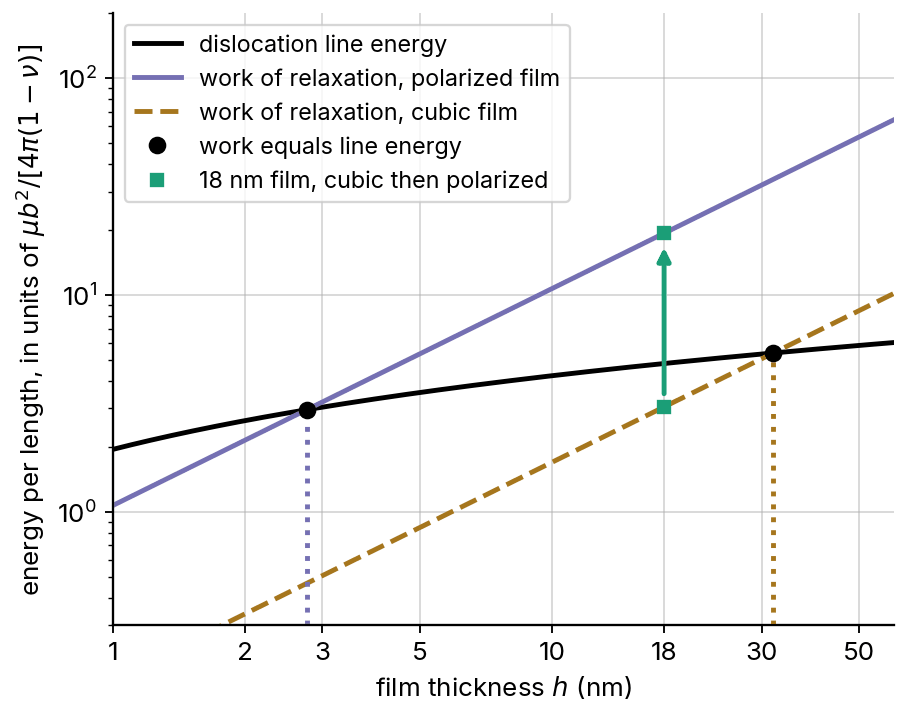

**Figure 1.** Energy balance for a misfit dislocation in a coherent ferroelectric film. Isotropic estimate with rough lead-titanate-like parameters: shear modulus $\mu$, Poisson ratio $\nu=0.31$, Burgers length $b=0.39$ nm. The polarized film has a prescribed a/c domain pattern with polarization $P$ in the $xz$ plane ($z$ is the film normal); its work is for relaxation along $y$. Dotted lines mark the critical thicknesses.

The 18 nm film starts at the lower teal square, where relaxation would return less energy than a dislocation costs. As it polarizes, every domain tends to contract along $y$, but the substrate prevents this. The work therefore climbs the arrow from 3.0 to 19.3, while the line energy stays at 4.8. At fixed domain fractions the added strain scales as $P^2$, so the balance tips at

$$\frac{P}{P_0}=\sqrt{\frac{4.8-3.0}{19.3-3.0}}\approx0.33,$$

where $P_0$ is the final polarization. Dislocations thus become favourable when only about 11% of the polarization-induced strain has developed.

The dotted lines bracket the thicknesses for which polarization reverses the balance. Elastic anisotropy can raise both limits up to about threefold, delaying the crossing but keeping 18 nm between them. Whether dislocations actually form also depends on kinetics.